# Appendix A. The Laughlin state of two coupled tubes

## A.1 Fields and the momentum-conserving process

Consider parallel tubes $j=1,\dots,W$ along $x$, a distance $d$ apart, each with mean linear density $\rho_0$, at zero temperature. At wavelengths long compared with $1/\rho_0$, each tube is described by a phase $\varphi_j$ and a field $\theta_j$ whose gradient gives the excess density, $\delta\rho_j=\partial\theta_j/\pi$, with $\partial=\partial/\partial x$. They obey

$$
[\partial\theta_j(x),\varphi_k(x')]=[\partial\varphi_j(x),\theta_k(x')]=i\pi\,\delta_{jk}\,\delta(x-x'). \tag{A1}
$$

The bosonized annihilation operator is a sum of harmonics with constant amplitudes $A_p$,

$$
\psi_j=\sum_p A_p\,e^{i\varphi_j+2ip(\pi\rho_0x+\theta_j)}. \tag{A2}
$$

Here $p$ is an integer for bosons and half an odd integer for fermions, whose Klein factors are left implicit.

The strip between neighbouring tubes is called a link. The flux through it enters the tunnelling operator $e^{-ibx}\psi_{j+1}^\dagger\psi_j$, with the orientation chosen so that $b>0$. For particles of charge $e$ in a field $B$, $b=eBd/\hbar$. For neutral atoms, $\hbar b$ is the momentum exchanged with the light in a laser-assisted hop. The filling is the number of particles in one tube per flux quantum in one link,

$$
\nu=\frac{2\pi\rho_0}{b}=\frac{2k_F}{b},\qquad k_F\equiv\pi\rho_0 .
$$

Inserting (A2) in the tunnelling operator gives terms labelled by two harmonics $p$ and $p'$,

$$
e^{i\Theta_j}\,e^{i[2k_F(p+p')-b]x},\qquad 
\Theta_j=\varphi_j-\varphi_{j+1}+2p\,\theta_j+2p'\theta_{j+1}. \tag{A3}
$$

A term conserves momentum when its oscillating factor is constant, that is, at $\nu=1/(p+p')$. From (A1),

$$
[\partial\Theta_j(x),\Theta_j(x')]=4\pi i\,(p-p')\,\delta(x-x'),
$$

$$
[\partial\Theta_j(x),\Theta_{j+1}(x')]=-2\pi i\,(p-p')\,\delta(x-x').
$$

A field that is pinned to a constant along the tube must commute with its own gradient. This requires $p=p'\equiv m/2$, and then neighbouring links commute as well. The process therefore conserves momentum at $\nu=1/m$, with $m$ even for bosons and odd for fermions.

Define

$$
R_j=\varphi_j+m\theta_j,\qquad L_j=\varphi_j-m\theta_j,\qquad \Theta_j=R_j-L_{j+1}.
$$

The $R$ fields commute with the gradients of the $L$ fields, and

$$
[\partial R_j(x),R_k(x')]=-[\partial L_j(x),L_k(x')]=2\pi i m\,\delta_{jk}\,\delta(x-x'). \tag{A4}
$$

For fermions the right and left movers are $e^{i(\varphi_j\pm\theta_j)}$. The operator $e^{iR_j}$ then removes $(m+1)/2$ right movers from tube $j$ and adds $(m-1)/2$ left movers, while $e^{-iL_{j+1}}$ adds $(m+1)/2$ left movers to tube $j+1$ and removes $(m-1)/2$ right movers. For bosons at $m=2$, the same operator $e^{i\Theta_j}$ describes one hop together with a backscattering by $2k_F$ in each tube.

## A.2 The two-tube Hamiltonian

Two tubes contain one link and four chiral fields. With $\Theta=R_1-L_2$, the model is

$$
H=\frac{\hbar v}{4\pi m}\int dx\,\Big\{\sum_{j=1}^{2}\big[(\partial R_j)^2+(\partial L_j)^2\big]-2\lambda\,\partial R_1\,\partial L_2\Big\}-V\int dx\,\cos\Theta. \tag{A5}
$$

Its form rests on three assumptions. First, each tube is a Luttinger liquid of velocity $v$ and Luttinger parameter $1/m$, since its terms add up to the energy density $(\hbar v/2\pi)[(\partial\varphi_j)^2/m+m(\partial\theta_j)^2]$. Second, the densities and currents of the two tubes interact through the term in $\lambda$, with $|\lambda|<1$ so that the gradient energy is positive. Third, the process of Section A.1 is the single cosine retained. A constant shift of $\varphi_1$ makes $V>0$.

Introduce two link fields and two edge fields,

$$
\vartheta=\frac{R_1-L_2}{2},\qquad \chi=\frac{R_1+L_2}{2m},\qquad \eta_R=\frac{R_2}{m},\qquad \eta_L=-\frac{L_1}{m}.
$$

By (A4), $[\partial\vartheta(x),\chi(x')]=i\pi\delta(x-x')$, so $\vartheta$ and $\chi$ form a pair like $\theta$ and $\varphi$ in (A1). Both commute with the gradients of the edge fields. Substitution separates (A5) into $H=H_{\rm edge}+H_{\rm link}$, with

$$
H_{\rm edge}=\frac{m\hbar v}{4\pi}\int dx\,\big[(\partial\eta_R)^2+(\partial\eta_L)^2\big], \tag{A6}
$$

$$
H_{\rm link}=\int dx\,\Big\{\frac{\hbar u}{2\pi}\Big[g(\partial\chi)^2+\frac{(\partial\vartheta)^2}{g}\Big]-V\cos2\vartheta\Big\}. \tag{A7}
$$

Matching coefficients gives $ug=vm(1-\lambda)$ and $u/g=v(1+\lambda)/m$, hence

$$
u=v\sqrt{1-\lambda^2},\qquad g=m\sqrt{\frac{1-\lambda}{1+\lambda}}. \tag{A8}
$$

The excess density separates in the same way:

$$
\delta\rho_1+\delta\rho_2=\frac{\partial\eta_L}{2\pi}+\frac{\partial\Theta}{2\pi m}+\frac{\partial\eta_R}{2\pi}. \tag{A9}
$$

## A.3 The edges

For a chiral field $\eta$ with particle density $\partial\eta/2\pi$, the number $K$ is defined by

$$
[\partial\eta(x),\eta(x')]=\pm\frac{2\pi i}{K}\,\delta(x-x').
$$

Equation (A4) gives $K=m$ for both edge fields, with the upper sign for $\eta_R$ and the lower sign for $\eta_L$. The Heisenberg equations from (A6) are

$$
\partial_t\eta_R=-v\,\partial\eta_R,\qquad \partial_t\eta_L=+v\,\partial\eta_L .
$$

Tube 2 thus carries one gapless right-moving mode and tube 1 one gapless left-moving mode, each with energy $\hbar v|k|$, for any $V$.

The operator $e^{iR_2}=e^{im\eta_R}$ is the harmonic $p=m/2$ of $\psi_2$ and removes one particle from the right-moving edge. Expanding $R_2$ in oscillator modes with a short-distance cutoff $a$ gives, for an infinite tube,

$$
\langle e^{iR_2(x)}e^{-iR_2(0)}\rangle
=\exp\Big[m\int_0^\infty\frac{dk}{k}\,e^{-ka}\big(e^{ikx}-1\big)\Big]
=\Big(1-\frac{ix}{a}\Big)^{-m}. \tag{A10}
$$

The edge correlation function therefore decays with the exponent $K=m$.

## A.4 The link

At $V=0$ the combinations $X_\pm=\sqrt g\,\chi\pm\vartheta/\sqrt g$ are chiral fields that obey (A4) with $m$ replaced by 1. Since $2\vartheta=\sqrt g\,(X_+-X_-)$, the integral in (A10), with the same cutoff for these modes, gives

$$
\langle e^{2i\vartheta(x)}e^{-2i\vartheta(0)}\rangle=(1+x^2/a^2)^{-g}.
$$

The cosine has scaling dimension $g$ and is relevant for $g<2$. At $\lambda=0$, (A8) gives $g=m$. For $m=2$ the cosine is then marginal, and any $\lambda>0$ makes it relevant.

To solve the link in closed form, choose $g=1$:

$$
\lambda=\frac{m^2-1}{m^2+1},\qquad u=\frac{2m}{m^2+1}\,v. \tag{A11}
$$

For $m=2$ this means $\lambda=3/5$ and $u=4v/5$. By the bosonization identity, $c_\pm=(2\pi a)^{-1/2}e^{i(\chi\pm\vartheta)}$ are now free right- and left-moving fermions. Their relative phase is chosen so that $c_+^\dagger c_-+c_-^\dagger c_+=\cos(2\vartheta)/\pi a$. In the continuum limit at fixed $\Delta=\pi aV$, (A7) becomes

$$
H_{\rm link}=\sum_k
\begin{pmatrix}c_{+,k}^\dagger& c_{-,k}^\dagger\end{pmatrix}
\begin{pmatrix}\hbar uk&-\Delta\\-\Delta&-\hbar uk\end{pmatrix}
\begin{pmatrix}c_{+,k}\\ c_{-,k}\end{pmatrix},
$$

with eigenvalues

$$
E_\pm(k)=\pm\sqrt{(\hbar uk)^2+\Delta^2}. \tag{A12}
$$

The ground state has the lower band filled. A particle or a hole costs at least $\Delta$, and a pair at least $2\Delta$. The gap defines the length $\xi=\hbar u/\Delta$.

The fermion density, measured from the filled band, is $\partial\vartheta/\pi=\partial\Theta/2\pi$. Each added fermion is therefore a kink across which $\Theta$ rises by $2\pi$, from one minimum of the cosine to the next. By (A9), the number of original particles that it carries is

$$
q=\frac{1}{2\pi m}\int dx\,\partial\Theta=\frac1m. \tag{A13}
$$

A hole is an antikink with $q=-1/m$. For particles of charge $e$, the kink has charge $e/m$.

Now let $b$ exceed $2\pi m\rho_0$ by $\delta b$, at fixed chemical potential in infinite tubes. By (A3) the cosine becomes $\cos(\Theta-\delta b\,x)$. The shift $\vartheta=\vartheta'+\delta b\,x/2$ restores its form and adds $(\hbar u\,\delta b/2)\,\partial\vartheta'/\pi$ to the energy density, apart from a constant. This term is a fermion chemical potential $-\hbar u\,\delta b/2$, which lies inside the gap for

$$
|\delta b|<\frac{2}{\xi}. \tag{A14}
$$

Within this range no kinks enter, and the link acquires the excess density $\delta b/2\pi m$. It takes up $1/m$ particle for each added flux quantum.

## A.5 Quantum numbers on a ring

Return to $\delta b=0$ and close two bosonic tubes into rings of circumference $\ell$, with $\rho_0\ell$ an integer. Around the ring, $\theta_j$ advances by $\pi N_j$ and $\varphi_j$ by $2\pi J_j$. The integers $N_j$ and $J_j$ are the excess atom number and the phase winding. Integrating the three terms of (A9) gives the edge atom numbers $Q_L$, $Q_R$ and the net kink number $n$:

$$
Q_L=\frac{N_1}{2}-\frac{J_1}{m},\qquad
Q_R=\frac{N_2}{2}+\frac{J_2}{m},\qquad
n=J_1-J_2+\frac m2(N_1+N_2). \tag{A15}
$$

The operator $e^{i\Theta}$ changes $(N_1,N_2,J_1,J_2)$ by $(-1,1,-m/2,-m/2)$, which leaves all three unchanged. They are conserved and satisfy

$$
Q_L+Q_R+\frac nm=N_1+N_2 .
$$

Any fractional atom number in the link is thus compensated on the edges. From (A6), the edge energy without oscillator quanta is

$$
E_{\rm edge}=\frac{m\,hv}{2\ell}\,\big(Q_L^2+Q_R^2\big), \tag{A16}
$$

and the lowest oscillator quantum on either edge costs $hv/\ell$.

A phase twist $\alpha$ applied to both rings replaces $J_j$ by $J_j+\alpha/2\pi$ in (A15). It leaves $n$ unchanged and shifts $Q_R$ and $Q_L$ by $\pm\alpha/2\pi m$. The excess atom number of tube 2 is

$$
N_2=Q_R+\frac{n}{2m}-w,\qquad w=\frac{1}{2\pi}\oint dx\,\partial\chi .
$$

Here $2w$ is the number of $c_+$ fermions minus the number of $c_-$ fermions, which is proportional to their current. Take a gapped link without kinks, in the limit $\ell\gg\xi$. Its filled band carries no current, so $\langle w\rangle=0$, and raising $\alpha$ adiabatically from 0 to $2\pi$ transfers $1/m$ atom from tube 1 to tube 2. A force $F$ along both tubes gives $d\alpha/dt=F\ell/\hbar$, so under these conditions the transverse particle current is

$$
I=\frac{d\langle N_2\rangle}{dt}=\frac{dQ_R}{dt}=\frac{F\ell}{mh}. \tag{A17}
$$

The Hall conductance for particle number is $I/F\ell=1/mh$.

## A.6 Rubidium tubes at half filling

Take $^{87}$Rb atoms of mass $M=$ 86.91 amu, with $m=2$ and the assumed interactions of (A5) and (A11). Three further parameters are assumed. The hop is driven by two beams of wavelength $\Lambda=$ 800 nm that counter-propagate along the tubes, so $b=4\pi/\Lambda$. Each ring holds $\rho_0\ell=$ 100 atoms. The gap parameter is $\Delta/h=$ 200 Hz. The numbers below are those of this model.

The velocity is fixed by equating the coefficient of $(\partial\varphi_j)^2$ in (A5) to the kinetic stiffness $\hbar^2\rho_0/2M$:

$$
v=\frac{\pi m\hbar\rho_0}{M}=\frac{\hbar b}{2M}.
$$

| Quantity | Formula | Value |
|---|---|---|
| Flux wave number | $b=4\pi/\Lambda$ | 15.7 µm⁻¹ |
| Density at $\nu=1/2$ | $\rho_0=b/4\pi$ | 1.25 µm⁻¹ |
| Circumference | $\ell$ | 80 µm |
| Edge velocity | $v$ | 5.74 mm/s |
| Link velocity | $u=4v/5$ | 4.59 mm/s |
| Kink rest energy | $\Delta/k_B$ | 9.60 nK |
| Pair threshold | $2\Delta/h$ | 400 Hz |
| Lowest edge quantum | $v/\ell$ | 71.7 Hz |
| Gap length | $\xi=\hbar u/\Delta$ | 3.65 µm |
| Relative half-width of (A14) | $2/\xi b$ | 3.48 % |

The length $\xi$ spans 4.57 interatomic spacings, and the circumference is 21.9 times $\xi$. The pair threshold of the link is 5.58 times the lowest edge quantum.

The wave number $k$ is varied in the plot of the excitation energies of infinite tubes, at fixed $m=2$, $\lambda=3/5$, $v=$ 5.74 mm/s and $\Delta/h=$ 200 Hz. The cosine turns the link's linear spectrum $\hbar u|k|$ into the kink branch $E_+(k)$ of (A12), which has its minimum $\Delta$ at $k=0$ and approaches the linear form for $|k|\gg1/\xi=$ 0.274 µm⁻¹. The edge modes, left-moving in tube 1 for $k<0$ and right-moving in tube 2 for $k>0$, stay gapless, whereas a kink and an antikink together cost at least $2\Delta/h=$ 400 Hz.

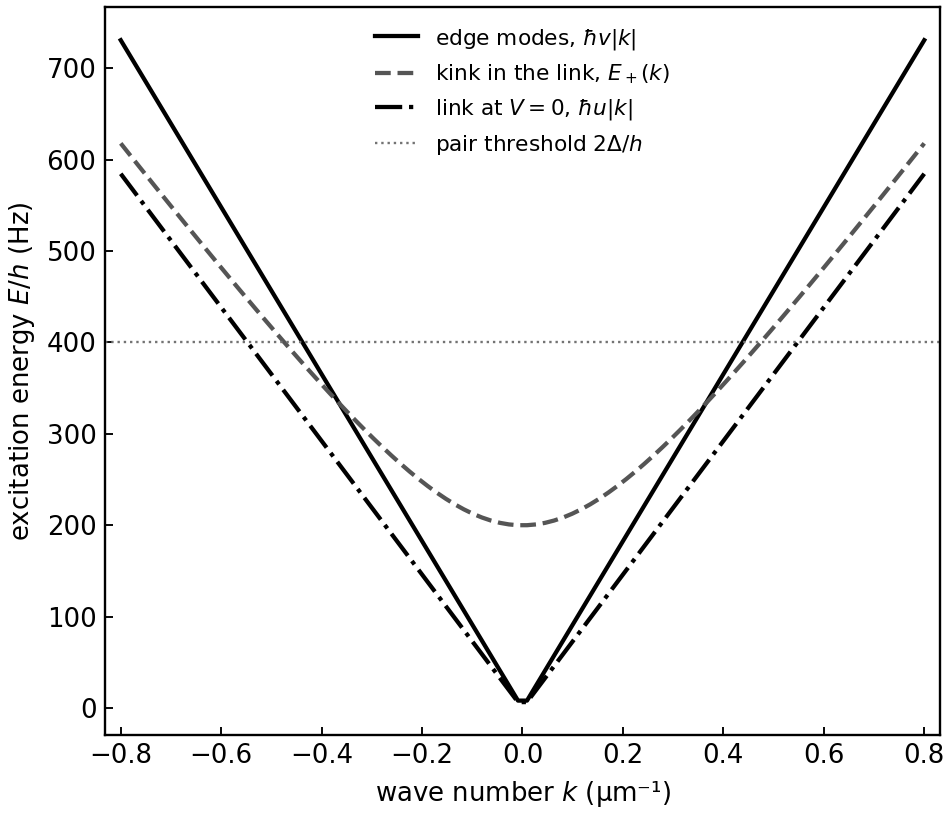

Equations (A15) and (A16) give the following sectors, each labelled by one of its configurations.

| Sector | $(N_1,N_2,J_1,J_2)$ | $n$ | $Q_L$ | $Q_R$ | $E_{\rm edge}/h$ (Hz) |
|---|---|---|---|---|---|
| Atom added to an edge | $(1,0,-1,0)$ | 0 | 1 | 0 | 71.7 |
| Atom added to the link | $(1,0,1,0)$ | 2 | 0 | 0 | 0 |
| One kink | $(0,0,1,0)$ | 1 | $-1/2$ | 0 | 17.9 |
| After one twist of $2\pi$ | $(0,0,1,1)$ | 0 | $-1/2$ | $1/2$ | 35.9 |

An atom added to the link thus consists of two kinks, which are independent free fermions by (A12), each carrying half an atom.

## A.7 Comparison with an array of $W$ tubes

Extend (A5) to $W$ tubes by giving each link its own terms $-2\lambda\,\partial R_j\,\partial L_{j+1}$ and $-V\cos\Theta_j$. Each field other than $L_1$ and $R_W$ belongs to one link, and by (A4) different links commute. The Hamiltonian is therefore the sum of $W-1$ copies of (A7) and the edge Hamiltonian (A6), now with $\eta_R=R_W/m$. The density is

$$
\sum_{j=1}^{W}\delta\rho_j=\frac{\partial\eta_L}{2\pi}+\sum_{j=1}^{W-1}\frac{\partial\Theta_j}{2\pi m}+\frac{\partial\eta_R}{2\pi}. \tag{A18}
$$

For $W\ge3$ there are interior tubes. The backscattering operator $e^{2i\theta_j}$ of such a tube lowers $J_j$ by one, so it moves a kink from link $j$ to link $j-1$. A twist shifts all $J_j$ equally, leaves every kink number unchanged and, for gapped links without kinks and $\ell\gg\xi$, again gives the adiabatic current $I=F\ell/mh$.

| Property | Two tubes, $m=2$ | $W$ tubes, general $m$ |
|---|---|---|
| Filling | $1/2$ | $1/m$ |
| Chiral fields | 4 | $2W$ |
| Gapped pairs of fields | 1 | $W-1$ |
| Coupling $\lambda$ for $g=1$ | $3/5$ | $(m^2-1)/(m^2+1)$ |
| Pair threshold at $g=1$ | $2\Delta$ | $2\Delta$ |
| Particle number of a kink | $1/2$ | $1/m$ |
| Gapless modes per edge | one, $K=2$ | one, $K=m$ |
| Hall conductance | $1/2h$ | $1/mh$ |

The spectrum (A12) rests on the choice $g=1$. The kink number $1/m$ and the edge value $K=m$ follow from (A4) and (A18), which contain none of $v$, $\lambda$ and $V$. They hold for every $W\ge2$ and for all values of these couplings at which the cosines pin the fields $\Theta_j$.